Dear colleague,

A trace of strong base can make water more resistive than pure water, although it adds ions. This happens when the molar conductivity of H$^+$ exceeds that of OH$^-$ by more than twice that of the base's cation. Below I derive this condition, the largest resistivity that can be reached, and the amount of base that produces it.

\subsection*{Premises and conventions}

Let a strong base MOH be dissolved in otherwise pure water, with M$^+$ a univalent cation. Write $m$ for the amount of base per volume of solution, and $h$ and $w$ for the concentrations of H$^+$ and OH$^-$. The derivation uses five premises.

\begin{enumerate}
\item The base is fully dissociated, so the concentration of M$^+$ equals $m$. The solution contains no ions other than H$^+$, OH$^-$ and M$^+$.
\item The solution is electrically neutral.
\item The self-ionisation of water is in equilibrium, and activity coefficients are set to one. The product $hw$ then equals a constant $K_w$, which here carries the unit of a concentration squared.
\item The ions migrate independently (Kohlrausch's law). Each contributes its concentration times its molar ionic conductivity $\lambda_i>0$ to the conductivity $\kappa$, and the $\lambda_i$ do not depend on $m$.
\item The temperature is fixed, so $K_w$ and the $\lambda_i$ are constants.
\end{enumerate}

In symbols,
\begin{equation}
h+m=w,\qquad hw=K_w,\qquad \kappa=\lambda_H h+\lambda_{OH}w+\lambda_M m .
\label{eq:premises}
\end{equation}
The resistivity is $\rho=1/\kappa$, so a minimum of $\kappa$ is a maximum of $\rho$.

Pure water has $m=0$, hence $h=w=c_w$ with $c_w=\sqrt{K_w}$. Its conductivity is
\begin{equation}
\kappa_0=(\lambda_H+\lambda_{OH})\,c_w .
\label{eq:pure}
\end{equation}

\subsection*{One variable instead of three}

The first two relations in (\ref{eq:premises}) give $w=K_w/h$ and
\begin{equation}
m=\frac{K_w}{h}-h .
\label{eq:mh}
\end{equation}
The right-hand side decreases strictly as $h$ grows. It is zero at $h=c_w$ and grows without bound as $h\to0$. Each base concentration $m\ge0$ therefore belongs to one value of $h$ in the interval $0<h\le c_w$, and adding base means moving $h$ downward from $c_w$.

Inserting $w$ and $m$ into the conductivity and collecting the terms in $h$ and $1/h$ gives
\begin{equation}
\kappa=A\,h+\frac{B\,K_w}{h},\qquad A=\lambda_H-\lambda_M,\qquad B=\lambda_{OH}+\lambda_M .
\label{eq:kh}
\end{equation}
The two coefficients have a direct meaning. By neutrality, an OH$^-$ ion is balanced either by H$^+$ or by M$^+$. If we first balance every OH$^-$ by M$^+$, each such pair contributes $B$ per mole. Replacing M$^+$ by H$^+$ in a fraction of the pairs then adds $A$ per mole of H$^+$.

\subsection*{The condition}

The derivative of (\ref{eq:kh}) is
\begin{equation}
\frac{d\kappa}{dh}=A-\frac{B\,K_w}{h^2}.
\label{eq:dkh}
\end{equation}
For $0<h<c_w$ we have $K_w/h^2>1$, and $B$ is positive, so $d\kappa/dh<A-B$.

Suppose first that $A\le B$. Then $d\kappa/dh<0$ throughout the interval. Since added base lowers $h$, it raises $\kappa$ at every concentration, and no amount of base makes the water more resistive.

Suppose next that $A>B$. Then $A$ is positive too, and we can complete the square:
\begin{equation}
\kappa=\left(\sqrt{A\,h}-\sqrt{\frac{B\,K_w}{h}}\right)^2+2\sqrt{A\,B\,K_w}.
\label{eq:square}
\end{equation}
The square is non-negative and vanishes at a single positive $h$, given by
\begin{equation}
h_*^2=K_w\,\frac{B}{A}=K_w\,\frac{\lambda_{OH}+\lambda_M}{\lambda_H-\lambda_M}.
\label{eq:hstar}
\end{equation}
Because $B<A$, this $h_*$ is smaller than $c_w$ and so belongs to a positive base concentration. The minimum conductivity is
\begin{equation}
\kappa_{\min}=2\sqrt{K_w(\lambda_H-\lambda_M)(\lambda_{OH}+\lambda_M)} .
\label{eq:kmin}
\end{equation}

The two cases together show that $A>B$ is both necessary and sufficient. Written out, the condition is
\begin{equation}
D>0,\qquad D=A-B=\lambda_H-\lambda_{OH}-2\lambda_M ,
\label{eq:cond}
\end{equation}
which is the same as $\lambda_H-\lambda_{OH}>2\lambda_M$.

\subsection*{How much base, and how large the gain}

Inserting $h_*=c_w\sqrt{B/A}$ into (\ref{eq:mh}) gives the base concentration at the resistivity maximum:
\begin{equation}
m_*=c_w\left(\sqrt{\frac{A}{B}}-\sqrt{\frac{B}{A}}\right)=c_w\,\frac{D}{\sqrt{AB}} .
\label{eq:mstar}
\end{equation}

For the size of the gain, define $S=A+B$. The cation's conductivity cancels in this sum, so $S=\lambda_H+\lambda_{OH}$ and $\kappa_0=S\,c_w$. With $4AB=S^2-D^2$, the ratio of (\ref{eq:kmin}) to (\ref{eq:pure}) becomes
\begin{equation}
\frac{\kappa_{\min}}{\kappa_0}=\frac{2\sqrt{AB}}{A+B}=\sqrt{1-\frac{D^2}{S^2}} .
\label{eq:ratio}
\end{equation}
This is below one whenever $D>0$. The relative change depends on the three ionic conductivities and not on $K_w$. It is of second order in $D/S$. A less conductive cation has a larger $D$ at the same $S$, and therefore gives a deeper minimum.

As base is added beyond $m_*$, the conductivity rises again. It returns to the pure-water value when $\kappa=S\,c_w$ in (\ref{eq:kh}). With $x=h/c_w$ this reads
\begin{equation}
A x^2-(A+B)x+B=(x-1)(A x-B)=0 .
\label{eq:return}
\end{equation}
The root $x=1$ is pure water. The root $x=B/A$ is the return point, with base concentration
\begin{equation}
m_r=c_w\left(\frac{A}{B}-\frac{B}{A}\right)=c_w\,\frac{S\,D}{AB}.
\label{eq:mr}
\end{equation}
Between the two roots the quadratic is negative, so the water is more resistive than pure water for $0<m<m_r$.

\subsection*{Why adding ions can lower the conductivity}

You control $m$ rather than $h$, so it helps to have the conductivity as a function of $m$. Relation (\ref{eq:mh}) is the quadratic $h^2+mh-K_w=0$. Its positive root, together with $w=h+m$, gives
\begin{equation}
h=\frac{\sqrt{m^2+4K_w}-m}{2},\qquad w=\frac{\sqrt{m^2+4K_w}+m}{2}.
\label{eq:hw}
\end{equation}
Inserting these into (\ref{eq:premises}) and collecting terms yields
\begin{equation}
\kappa(m)=\frac12\left[S\sqrt{m^2+4K_w}-D\,m\right].
\label{eq:km}
\end{equation}
Its first two derivatives are
\begin{equation}
\frac{d\kappa}{dm}=\frac12\left[\frac{S\,m}{\sqrt{m^2+4K_w}}-D\right],\qquad
\frac{d^2\kappa}{dm^2}=\frac{2S K_w}{(m^2+4K_w)^{3/2}}>0 .
\label{eq:dkm}
\end{equation}
The curve is convex, and its initial slope is
\begin{equation}
\left.\frac{d\kappa}{dm}\right|_{m=0}=-\frac{D}{2}=\lambda_M-\frac{\lambda_H-\lambda_{OH}}{2}.
\label{eq:slope}
\end{equation}

The mechanism can be read from (\ref{eq:hw}). At $m=0$ the slopes are $dh/dm=-1/2$ and $dw/dm=+1/2$. Of the first small portion of hydroxide added, half combines with H$^+$ to form water and half remains as additional OH$^-$. Per mole of base, the solution thus exchanges half a mole of H$^+$ for half a mole of OH$^-$, and it gains one mole of M$^+$. The exchange lowers the conductivity by $(\lambda_H-\lambda_{OH})/2$, while the cation raises it by $\lambda_M$. The condition $D>0$ says that the loss outweighs the gain.

The total ion concentration, $h+w+m=2w$, rises throughout. The resistivity maximum therefore does not indicate a minimum number of ions.

\subsection*{What a resistivity reading tells you}

Suppose that $D>0$ and that you measure a conductivity $\kappa\ge\kappa_{\min}$. To find $m$, isolate the square root in (\ref{eq:km}), giving $2\kappa+Dm=S\sqrt{m^2+4K_w}$. Both sides are positive for $m\ge0$, so squaring introduces no false solution there. With $S^2-D^2=4AB$ the result is
\begin{equation}
AB\,m^2-\kappa D\,m+S^2K_w-\kappa^2=0 .
\label{eq:quad}
\end{equation}
The discriminant simplifies to $S^2(\kappa^2-4ABK_w)=S^2(\kappa^2-\kappa_{\min}^2)$, and hence
\begin{equation}
m=\frac{\kappa D\pm S\sqrt{\kappa^2-\kappa_{\min}^2}}{2AB}.
\label{eq:inverse}
\end{equation}
The product of the two roots is $(\kappa_0^2-\kappa^2)/(AB)$, and their sum is positive. This separates two situations.

\begin{itemize}
\item For $\kappa_{\min}<\kappa<\kappa_0$ both roots are positive. Two different base concentrations give the same reading, one on each side of $m_*$.
\item For $\kappa>\kappa_0$ one root is negative. The upper sign gives the single admissible concentration.
\end{itemize}

A reading above the pure-water resistivity therefore does not fix the base concentration by itself. A small further addition of base resolves the ambiguity: the resistivity rises if $m<m_*$ and falls if $m>m_*$.

\subsection*{A strong acid does the opposite}

Let a fully dissociated acid HX with univalent anion X$^-$ replace the base, at concentration $a$, under the same premises. Neutrality now reads $h=w+a$, so H$^+$ and OH$^-$ exchange roles. Formula (\ref{eq:km}) becomes
\begin{equation}
\kappa(a)=\frac12\left[S\sqrt{a^2+4K_w}+(\lambda_H-\lambda_{OH}+2\lambda_X)\,a\right].
\label{eq:acid}
\end{equation}
If (\ref{eq:cond}) holds for some cation, then $\lambda_H>\lambda_{OH}$, and both terms in the bracket increase with $a$. In water where a strong base can produce the resistivity maximum, a strong acid of this kind lowers the resistivity at every concentration.

\subsection*{Numerical illustration: a model NaOH trace}

Take a model of an NaOH trace in water at 25\,$^\circ$C, with Na$^+$ in the role of M$^+$. The parameters are assumed round numbers, so the results belong to the model and are not measured properties of sodium hydroxide solutions. The assumed molar ionic conductivities are $\lambda_H=350$, $\lambda_{OH}=200$ and $\lambda_M=50$, all in S\,cm$^2$\,mol$^{-1}$. The assumed ion concentration of pure water is $c_w=0.1$\,$\mu$mol/L, and $K_w=c_w^2$.

First check the condition. The difference $\lambda_H-\lambda_{OH}$ is 150\,S\,cm$^2$\,mol$^{-1}$, which exceeds $2\lambda_M=100$\,S\,cm$^2$\,mol$^{-1}$. The maximum therefore exists. The coefficients are $A=300$, $B=250$ and $D=50$ in the same unit. Formulas (\ref{eq:pure}), (\ref{eq:hstar}), (\ref{eq:kmin}), (\ref{eq:mstar}) and (\ref{eq:mr}) then give the following values, with concentrations in $\mu$mol/L, $\kappa$ in $\mu$S/cm and $\rho$ in M$\Omega$\,cm.

\begin{center}
\begin{tabular}{lccccc}
State & $m$ & $h$ & $w$ & $\kappa$ & $\rho$ \\
\hline
Pure water & 0 & 0.1000 & 0.1000 & 0.05500 & 18.18 \\
Resistivity maximum & 0.0183 & 0.0913 & 0.1095 & 0.05477 & 18.26 \\
Return point & 0.0367 & 0.0833 & 0.1200 & 0.05500 & 18.18 \\
\end{tabular}
\end{center}

At its maximum, the resistivity of the model water lies 0.42\,\% above the pure-water value. With an atomic mass of 22.99\,amu for sodium, the base concentration $m_*$ corresponds to 0.42\,$\mu$g of sodium per litre.

How does the cation's conductivity decide whether a trace of base makes the water more resistive? The plot shows $\rho$ against $m$ for three assumed values of $\lambda_M$, with $\lambda_H=350$ and $\lambda_{OH}=200$\,S\,cm$^2$\,mol$^{-1}$ and $c_w=0.1$\,$\mu$mol/L held fixed. The less conductive the cation, the higher the resistivity rises above the pure-water line, while at $\lambda_M=75$\,S\,cm$^2$\,mol$^{-1}$, where $D=0$, the maximum has disappeared and added base only lowers the resistivity.

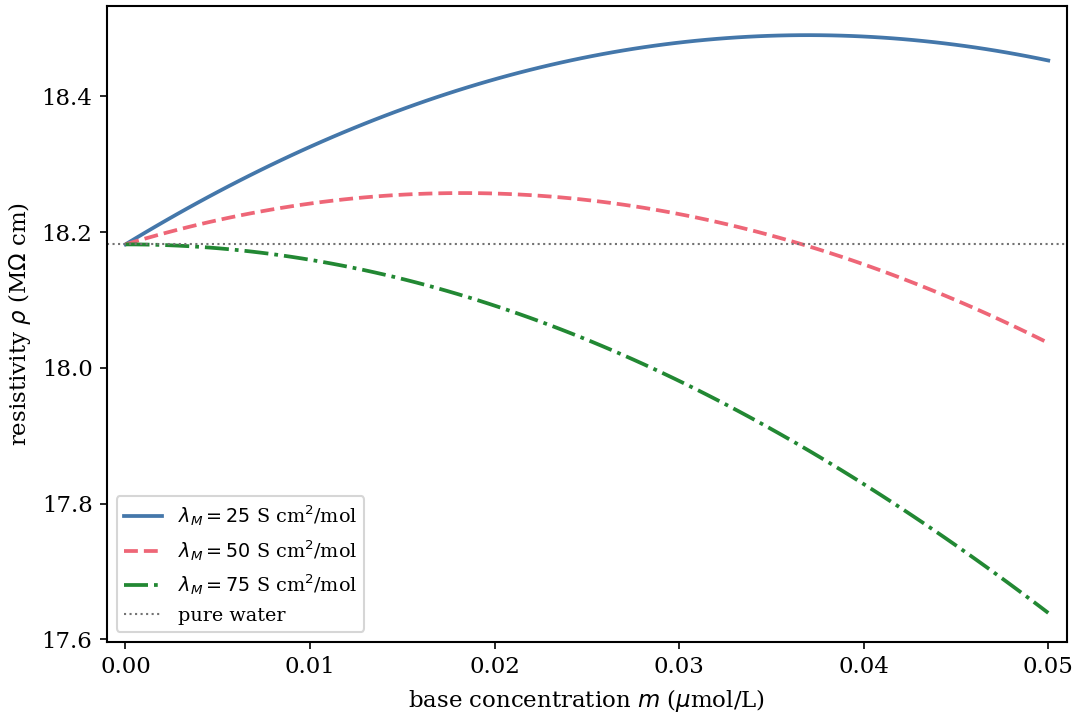

